Dear colleague,

An AlN film that is free of stress on its 6H-SiC wafer at growth temperature is put under tension during cooling if it contracts more than the wafer. This tension bows the wafer, and above a certain thickness it can drive cracks through the film. Below I derive the bow, that thickness, and the compressive strain at growth temperature above which channel cracking is excluded in this model.

PREMISES AND SIGNS

The film (thickness h) and the wafer (thickness h_s ≫ h, diameter D) are both c-plane, so their in-plane elastic and thermal properties are isotropic. The film stays bonded and does not relax while it cools from the growth temperature T_g to T_0. The elastic constants and the fracture energy do not depend on temperature. Strains and slopes are small, and the wafer's deflection is small against h_s. Tensile strain is positive, and curvature κ is positive when the film side is concave.

1. MISMATCH STRAIN

Let e be the in-plane elastic strain the film would have on a flat, unstrained wafer. At T_g it has the value e_g, the pre-strain, which is negative for compression. On cooling, a free film would shrink by ∫α_f dT and the wafer by ∫α_s dT. The bonded film must follow the wafer, so it is stretched by the difference:

ε = ∫ (α_f − α_s) dT, from T_0 to T_g
e = e_g + ε at T_0

If α_f > α_s over the whole range, e rises throughout cooling, so the tension is largest at T_0.

2. TWO FILM MODULI

The film surface is free, so σ_zz = 0. For equal in-plane strains e this condition reads 2C13 e + C33 e_zz = 0. Inserting e_zz into σ = (C11 + C12) e + C13 e_zz gives the biaxial modulus:

σ = M_f e, M_f = C11 + C12 − 2C13²/C33

If the film is instead strained along x alone, with e_yy = 0, the same elimination gives σ_xx = E' e_xx with

E' = C11 − C13²/C33

In an isotropic solid these moduli are M = E/(1 − ν) and E' = E/(1 − ν²), so that ν = M/E' − 1.

3. CURVATURE AND BOW

Measure z from the wafer's mid-plane towards the film. A bent wafer has in-plane strain e_0 − κz, and the film has e + e_0 − κz. No external force or moment acts. The balances therefore make e_0 and κh_s proportional to h/h_s at leading order, and the film stress is M_f e at that order. With M_s the wafer's biaxial modulus, the balances are

force: M_s e_0 h_s + M_f e h = 0
moment: −M_s κ h_s³/12 + M_f e h h_s/2 = 0

The second one gives Stoney's formula:

κ = 6 M_f e h/(M_s h_s²)

The curvature is the same in every in-plane direction, so for small slopes the wafer has the shape w = κr²/2. The height difference between centre and edge, at r = D/2, is

bow = κD²/8

The solution also shows how much the wafer's deformation relieves the film. The film strain changes by e_0 − κh_s/2 = −4 M_f e h/(M_s h_s) at first order in h/h_s. Using σ = M_f e in the crack condition thus overestimates a tensile stress at this order, which is the safe side.

4. ENERGY RELEASED BY A CHANNEL CRACK

Now take film and wafer to be isotropic with the same E and ν. A straight crack cuts the film from its surface to the interface and has run a distance much larger than h. When it advances by dl, the stress field around its front moves along unchanged. The net effect is to replace a slice of intact film far ahead by a slice of fully cracked film far behind. The energy released by this exchange follows from a plane problem, because far behind the front the displacements caused by the crack do not vary along it.

In that plane problem, let the crack grow from depth 0 to h. By superposition, cutting the film is equivalent to loading the crack faces with a uniform pressure σ. Stress in the wafer does not enter, since the crack ends at the interface. As h_s ≫ h, the body is a half-space. The Wiener–Hopf solution for an edge crack of depth a, normal to the surface of an isotropic half-space, gives the stress intensity factor

K = λσ√(πa)
ln λ = −(1/π) ∫ ln[1 − y²/sinh²(πy/2)]/(1 + y²) dy, from 0 to ∞

Numerically, λ = 1.1215. Irwin's relation for plane strain gives the energy release rate G(a) = K²/E' = πλ²σ²a/E'. Per unit length of channel the released energy is the integral of G(a) over depth, and the new crack area is h. The energy released per unit area by the advancing channel is therefore

G_ss = (1/h) ∫ G(a) da, from 0 to h
G_ss = Zσ²h/E', Z = πλ²/2 = 1.976

The crack length has dropped out.

5. CRITICAL THICKNESS AND PRE-STRAIN

Let Γ be the energy needed per unit area of crack plane, both new faces included. A channel can advance when G_ss reaches Γ. For a tensile stress σ this happens at the thickness

h_c = ΓE'/(Zσ²)

For a prescribed thickness h, the same condition with σ = M_f e gives the largest tolerable strain:

e_c = (1/M_f) √(ΓE'/(Zh))

If α_f > α_s over the whole range, e is largest at T_0, and channelling is excluded throughout cooling when e_g + ε < e_c. When ε > e_c, this condition is met by a compressive pre-strain at T_g whose magnitude exceeds

p = ε − e_c

When ε < e_c, it is met without pre-strain.

6. AlN ON 6H-SiC

The compiled values for wurtzite AlN (Oses 2018) are C11 = 410.5 GPa, C12 = 148.5 GPa, C13 = 98.9 GPa and C33 = 388.5 GPa. They give

M_f = 509 GPa
E' = 385 GPa

For the crack problem I replace the film by an isotropic model solid with these two moduli, which requires ν = 0.320 and E = 346 GPa. The wafer is assumed to have the same elastic constants, so M_s = M_f. The difference of the in-plane expansion coefficients is also assumed:

α_f − α_s = d_0 + d_1(T − T_0)
d_0 = 5 × 10⁻⁷ K⁻¹, d_1 = 5 × 10⁻¹⁰ K⁻²

The fracture energy is assumed to be Γ = 5 J/m². The numbers below are thus results of this model.

Let the film be 6 µm thick, on a wafer 500 µm thick and 50 mm in diameter, cooled from 1500 K to 300 K. The thermal strain is

ε = d_0(T_g − T_0) + d_1(T_g − T_0)²/2 = 9.60 × 10⁻⁴

Without pre-strain, the film at T_0 has

stress: σ = M_f ε = 0.488 GPa
curvature: κ = 0.138 m⁻¹
bow: 43.2 µm, film side concave
critical thickness: h_c = 4.09 µm

The bow is below a tenth of the wafer thickness. The film is thicker than h_c, so a channel crack can run through it.

At the prescribed thickness the tolerable strain is e_c = 7.93 × 10⁻⁴. Channelling is therefore excluded if the compressive pre-strain at growth temperature exceeds

p = ε − e_c = 1.7 × 10⁻⁴

At this limit the wafer is bowed by 7.5 µm at T_g with the film side convex, and by 36 µm at T_0 with the film side concave. The two magnitudes add up to the thermal bow above, because cooling changes e by ε whatever the pre-strain.

The tolerable strain e_c falls with film thickness and meets the thermal strain ε at h_c; for thicker films the gap ε − e_c, which is the pre-strain magnitude p, keeps widening. Both strains are plotted against h for cooling from 1500 K to 300 K, with Γ = 5 J/m² and the elastic constants held fixed.

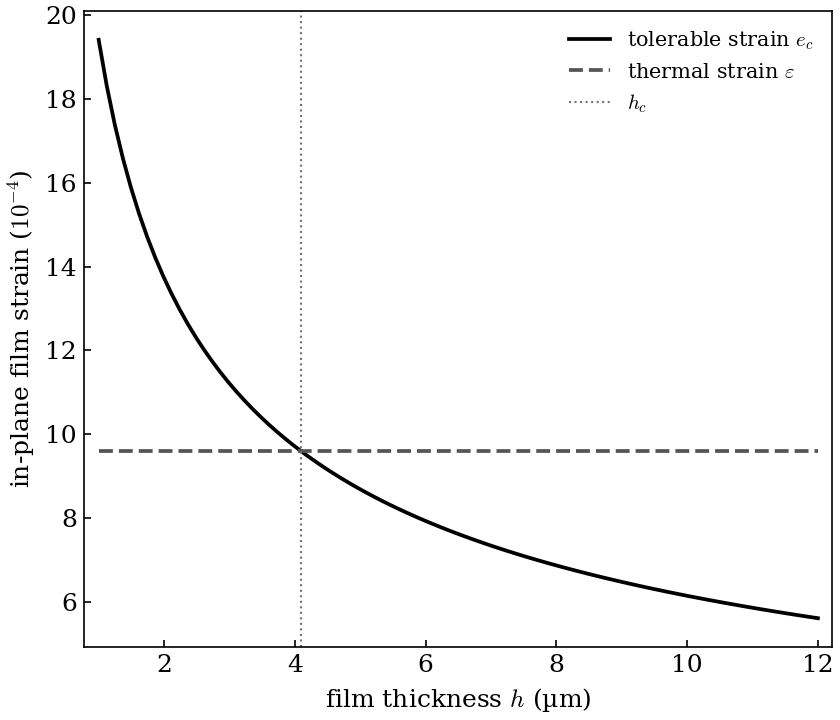

The relief from section 3 amounts to 4.8 percent of the film strain in this geometry. At the cracking limit the film strain is e_c, so at first order in h/h_s the relief lowers this limit on the pre-strain by 4e_c h/h_s, which is 23 percent of p. A film grown with a compressive pre-strain just above p therefore stays below the cracking condition of this model.